\paragraph{1. At ``a thin film on one side of a long fin''.}
A fin of width $w$, height $H$, Young modulus $E$ and Poisson ratio $\nu$ carries on one sidewall a film of stress $s_f$ and thickness $t_f$. The thin-film formulas for its curvature and tip displacement are
\begin{equation}
\kappa_S=\frac{6s_ft_f}{E'w^2},\qquad
\delta_S=\frac{3s_ft_fH^2}{E'w^2},\qquad
E'=\frac{E}{1-\nu^2}.
\label{eq:thin}
\end{equation}
Comment 4 applies them to a liner whose stiffness is comparable with that of the fin, and that attempt is wrong. Comments 5 to 9 expose and mend it.

Let $z$ run upward from the root, $y$ along the fin and $x$ across it. The fin occupies $-w/2<x<w/2$ and the film $w/2<x<w/2+t_f$. Both are isotropic, linearly elastic and bonded without slip. We treat the pair as a slender beam with small slopes, clamped at $z=0$ and otherwise free, whose cross-sections stay plane and normal to its axis.

\paragraph{2. At ``$E'$'' and ``stress $s_f$''.}
Strains are measured from a reference state in which the fin is held straight and unstressed. In that state the film has the uniform stress $\sigma_{zz}=s_f$, negative for compression. The long fin is tied to its substrate, so we take $\varepsilon_{yy}=0$; the sidewalls are free, so we take $\sigma_{xx}=0$. Hooke's law then gives $\sigma_{yy}=\nu\sigma_{zz}$ in the fin, and hence $\varepsilon_{zz}=(1-\nu^2)\sigma_{zz}/E$. The same argument holds for changes of stress in the film, whose constants are $E_f$ and $\nu_f$. Dropping the indices $zz$,
\begin{equation}
\sigma=E'\varepsilon\ \ \text{(fin)},\qquad
\sigma=s_f+E_f'\varepsilon\ \ \text{(film)},\qquad
E_f'=\frac{E_f}{1-\nu_f^2}.
\label{eq:hooke}
\end{equation}
Thus $s_f$ is the film stress before the fin moves. Define
\begin{equation}
m=\frac{E_f'}{E'},\qquad \eta=\frac{t_f}{w},
\end{equation}
so that $m\eta$ is the ratio of the stretching stiffnesses of film and fin.

\paragraph{3. At ``curvature'' and its sign.}
Let $u(z)$ be the displacement along $+x$, and $\kappa=u''$. Plane sections give $\varepsilon=\varepsilon_0-\kappa x$, with $\varepsilon_0$ the strain on the midplane of the fin. No external load acts above any section, so force and moment per unit length along $y$ vanish:
\begin{equation}
\int\sigma\,dx=0,\qquad \int\sigma x\,dx=0.
\label{eq:balance}
\end{equation}
These conditions are the same at every height, so $\kappa$ is constant. With $u(0)=u'(0)=0$, the tip tilts by $\kappa H$ and moves by $\delta=\kappa H^2/2$. Negative values mean a lean away from the film.

\paragraph{4. A wrong attempt.}
The edge fin of an array has $w=5$~nm and $H=60$~nm, with a compressive oxide liner of $t_f=4$~nm on its outer sidewall. Assume the model parameters $E=170$~GPa, $\nu=0.25$, $E_f=70$~GPa, $\nu_f=0.2$ and $s_f=-300$~MPa; all numbers below belong to this model. Then $E'=181$~GPa, $E_f'=72.9$~GPa, $m=0.402$ and $\eta=0.80$.

The attempt replaces the liner by a force $s_ft_f$ acting at $x=w/2$, so that \eqref{eq:balance} becomes
\begin{equation}
E'w\,\varepsilon_0+s_ft_f=0,\qquad
-\frac{E'w^3}{12}\,\kappa+s_ft_f\,\frac{w}{2}=0
\qquad\text{(wrong here)}.
\label{eq:wrong}
\end{equation}
It follows that $\varepsilon_0=-s_ft_f/(E'w)$ and $\kappa=\kappa_S$, which gives
\begin{equation}
\kappa_S=-1.59\ \mu\mathrm{m}^{-1},\qquad
\delta_S=-2.86\ \mathrm{nm}
\qquad\text{(wrong)}.
\end{equation}

\paragraph{5. The symptom.}
Put this strain back into the film law \eqref{eq:hooke}. The midplane of the liner lies at $d=(w+t_f)/2$, so its mean stress would be
\begin{equation}
\bar\sigma_f=s_f+E_f'(\varepsilon_0-\kappa_Sd)
=s_f\,[1-m\eta(4+3\eta)].
\end{equation}
This is $+318$~MPa: the liner that is supposed to push has gone into tension. The fin carries the tensile force $-s_ft_f$ as well, so the two forces cannot add to zero.

The energy gives a second warning. Per unit sidewall area, the attempt stores in the fin
\begin{equation}
U=\frac{E'w}{2}\,\varepsilon_0^2+\frac{E'w^3}{24}\,\kappa^2
=\frac{2s_f^2t_f^2}{E'w}.
\label{eq:energy}
\end{equation}
The energy density of the film changes by $s_f\varepsilon+E_f'\varepsilon^2/2=(\sigma^2-s_f^2)/(2E_f')$, so the film can release at most $U_{\max}=s_f^2t_f/(2E_f')$. Hence $U/U_{\max}=4m\eta=1.29$. The fin would hold more energy than its sole source can supply.

\paragraph{6. The faulty line.}
It is \eqref{eq:wrong}. That line keeps the film force at $s_ft_f$ after the fin has moved, and so drops the term $E_f'\varepsilon$ of \eqref{eq:hooke}, although the stiffness ratio is $m\eta=0.322$. Dropping this term removes both the relaxation of the liner and its resistance to bending. The line also uses the lever arm $w/2$ in place of $d$.

\paragraph{7. The mended derivation.}
Let $N$ be the force per unit length that the film carries after bending, and $B$ the sum of the bending stiffnesses of the two layers about their own midplanes:
\begin{equation}
N=s_ft_f+E_f't_f(\varepsilon_0-\kappa d),\qquad
B=\frac{E'w^3+E_f't_f^3}{12}.
\label{eq:N}
\end{equation}
Integrating \eqref{eq:balance} over both layers gives
\begin{equation}
E'w\,\varepsilon_0+N=0,\qquad -B\kappa+Nd=0.
\end{equation}
Insert $\varepsilon_0=-N/(E'w)$ and $\kappa=Nd/B$ into \eqref{eq:N}:
\begin{equation}
N\left[1+m\eta+\frac{3m\eta(1+\eta)^2}{1+m\eta^3}\right]=s_ft_f.
\end{equation}
Therefore $N=s_ft_f(1+m\eta^3)/\Delta$, where
\begin{equation}
\begin{aligned}
\Delta&=(1+m\eta)(1+m\eta^3)+3m\eta(1+\eta)^2\\
&=1+4m\eta+6m\eta^2+4m\eta^3+m^2\eta^4.
\end{aligned}
\label{eq:Delta}
\end{equation}
The curvature and tip displacement follow:
\begin{equation}
\kappa=\frac{6s_ft_f}{E'w^2}\,\frac{1+\eta}{\Delta},\qquad
\delta=\frac{3s_ft_fH^2}{E'w^2}\,\frac{1+\eta}{\Delta}.
\label{eq:mended}
\end{equation}
These hold for any $m$ and $\eta$ under the premises of comments 1 and 2. They reduce to \eqref{eq:thin} when $\eta\ll1$ and $4m\eta\ll1$: the film must be thin and also compliant compared with the fin.

\paragraph{8. Both symptoms are gone.}
By \eqref{eq:Delta}, $\Delta>1+m\eta^3$. The mean film stress $N/t_f$ thus keeps the sign of $s_f$ and is smaller in magnitude; here it is $-76.6$~MPa. With the mended $\varepsilon_0$ and $\kappa$, the first equality of \eqref{eq:energy} gives
\begin{equation}
\frac{U}{U_{\max}}
=\frac{m\eta\,[(1+m\eta^3)^2+3(1+\eta)^2]}{\Delta^2},
\end{equation}
which is $0.161$ for this liner. The ratio is below one for all positive $m$ and $\eta$. To see this, call the two terms in the first line of \eqref{eq:Delta} $P$ and $Q$. The numerator is less than $P^2+Q$, and since $P>1$, this is less than $(P+Q)^2$.

\paragraph{9. The size of the error.}
For the edge fin, \eqref{eq:mended} gives
\begin{equation}
\kappa=-0.606\ \mu\mathrm{m}^{-1},\qquad
\delta=-1.09\ \mathrm{nm}.
\end{equation}
The tip tilts by $2.08$ degrees away from the liner, toward the neighbouring fin. The wrong attempt has the right direction, but its tilt of $5.46$ degrees and its displacement are too large by a factor of $2.62$. It misplaces the tip by $1.77$~nm.

The correction splits into the three omissions of comment 6:
\begin{equation}
\frac{\kappa}{\kappa_S}
=\frac{N}{s_ft_f}\times\frac{1}{1+m\eta^3}\times(1+\eta).
\end{equation}
Relaxation contributes the factor $0.255$, the bending stiffness of the liner $0.829$, and the lever arm $1.80$. Repairing the lever arm alone would therefore enlarge the error.

For a general liner the relative error of the thin-film formula is
\begin{equation}
\frac{\delta_S}{\delta}-1
=\frac{\eta}{1+\eta}\,\bigl[\,4m-1+6m\eta+4m\eta^2+m^2\eta^3\,\bigr].
\end{equation}
For $m<1/4$ it is negative at small $\eta$. For $m>1/4$, as in this model, both factors are positive and increase with $\eta$, so the overestimate grows steadily with thickness:

\begin{center}
\begin{tabular}{cccc}
$t_f$ (nm) & $\delta_S$ (nm) & $\delta$ (nm) & error (\%)\\
\hline
0.5 & $-0.357$ & $-0.331$ & 7.87\\
1 & $-0.715$ & $-0.599$ & 19.3\\
2 & $-1.43$ & $-0.937$ & 52.6\\
4 & $-2.86$ & $-1.09$ & 162
\end{tabular}
\end{center}

On this fin the thin-film formula stays within $10$\,\% of \eqref{eq:mended} up to $\eta=0.121$, that is, up to a liner thickness of $0.61$~nm.

The plot below shows $|\delta_S|$ and $|\delta|$ against the liner thickness for $w=5$~nm, $H=60$~nm, $s_f=-300$~MPa and the elastic constants of comment 4, with the $10$\,\% tolerance limit and the $4$~nm liner of the edge fin marked. The two curves start with the same slope, but the thin-film formula keeps growing in proportion to $t_f$, whereas \eqref{eq:mended} passes through a broad maximum and then falls slowly. The liner of the edge fin lies close to that maximum, so a thicker one would bend the fin no further.

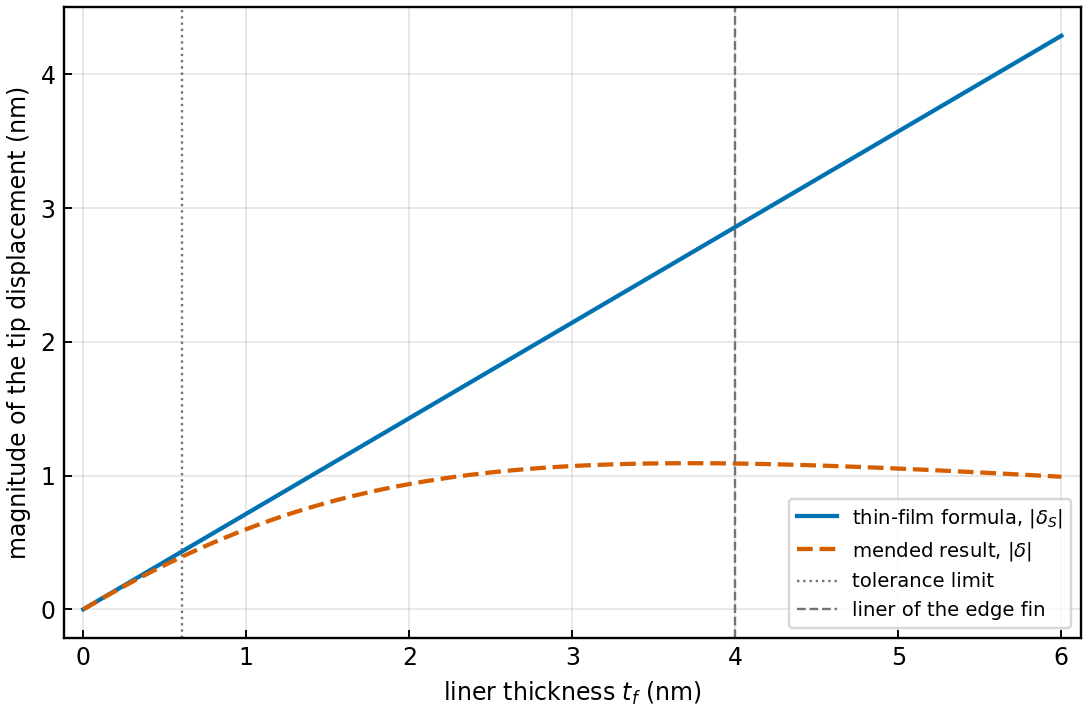

